# Distance from retardation

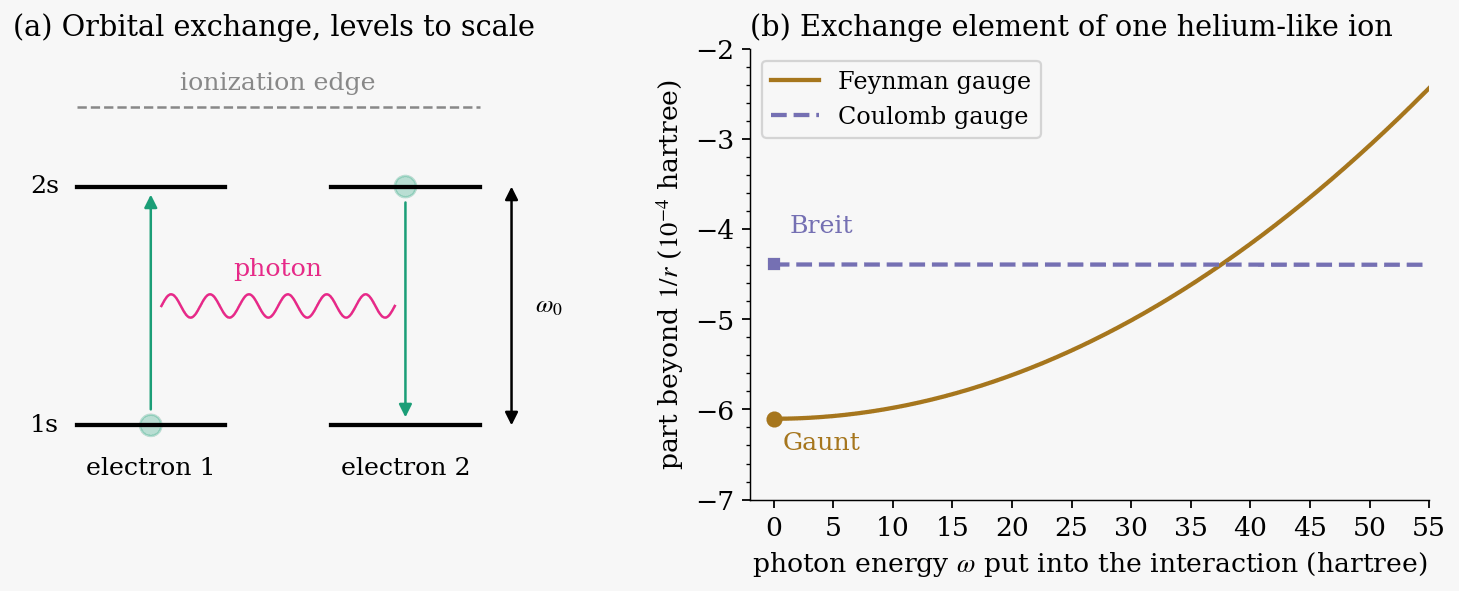

In a helium-like ion, two electrons with the same spin occupy 1s and 2s. They exchange orbitals by passing one photon, as in panel (a). Panel (b) shows the matrix element for this process, without its $1/r$ part. It was calculated to first order in the interaction, with Dirac orbitals of the bare point nucleus and retardation kept to leading order. The orbitals stay fixed while the photon energy $\omega$ in the interaction is varied; only $\omega=\omega_0$ is physical.

In Feynman gauge, the scalar part of the interaction is $\cos(\omega r/c)/r$, where $r$ is the distance between the electrons and $c=137$ in atomic units.

**(a)** Which ion is it?

**(b)** Estimate the exchange element of the distance,

$$\langle r\rangle=\iint\rho(\mathbf r_1)\,r\,\rho(\mathbf r_2)\,d^3r_1\,d^3r_2,\qquad \rho=\psi_{1s}\psi_{2s},$$

and explain its sign. Nonrelativistic real orbitals suffice here.

## Solution

**(a)** Charge conservation makes the two gauges agree when the photon energy matches the orbital transition. The curves must therefore meet at $\omega_0$, and they cross only once, near 37.5 hartree.

In panel (a), the $\omega_0$ arrow spans three quarters of the height from 1s to the ionization edge. The 1s binding energy is thus about $37.5/0.75=50$ hartree. Setting this equal to $Z^2/2$ gives $Z=10$: the ion is Ne$^{8+}$.

**(b)** Expand the scalar part:

$$\frac{\cos(\omega r/c)}{r}=\frac1r-\frac{\omega^2r}{2c^2}+\dots$$

The second term bends the Feynman curve upward. Retardation of the current–current part is smaller by about $(v/c)^2$, with $v$ the electron speed, and can be neglected. The rise from $\omega=0$ is therefore

$$\delta(\omega)=-\frac{\omega^2}{2c^2}\langle r\rangle .$$

From the Gaunt dot to the crossing, the curve climbs about $1.7\times10^{-4}$ hartree, so

$$\langle r\rangle\approx-\frac{2(137)^2(1.7\times10^{-4})}{(37.5)^2}\approx-4.5\times10^{-3}\ \text{bohr}.$$

A matrix element of a distance can be negative because $\rho$ is not a probability density. The orbitals are orthogonal, so $\rho$ integrates to zero: it has a positive inner region and a negative outer one. Pairs of points with opposite signs count negatively, and for a distribution with zero total they outweigh the rest when weighted by distance. In Fourier space this is exact:

$$\langle r\rangle=-8\pi\int\frac{d^3k}{(2\pi)^3}\frac{|\rho_{\mathbf k}|^2}{k^4}<0 .$$

The upward bend of the solid curve is thus a consequence of orthogonality.

**Check.** Since $\delta\propto\omega^2$, the total rise at the right edge should be $1.7\,(55/37.5)^2\approx3.7$ in units of $10^{-4}$ hartree. Add this to the height of the Gaunt dot and compare the result with the point where the solid curve leaves the frame.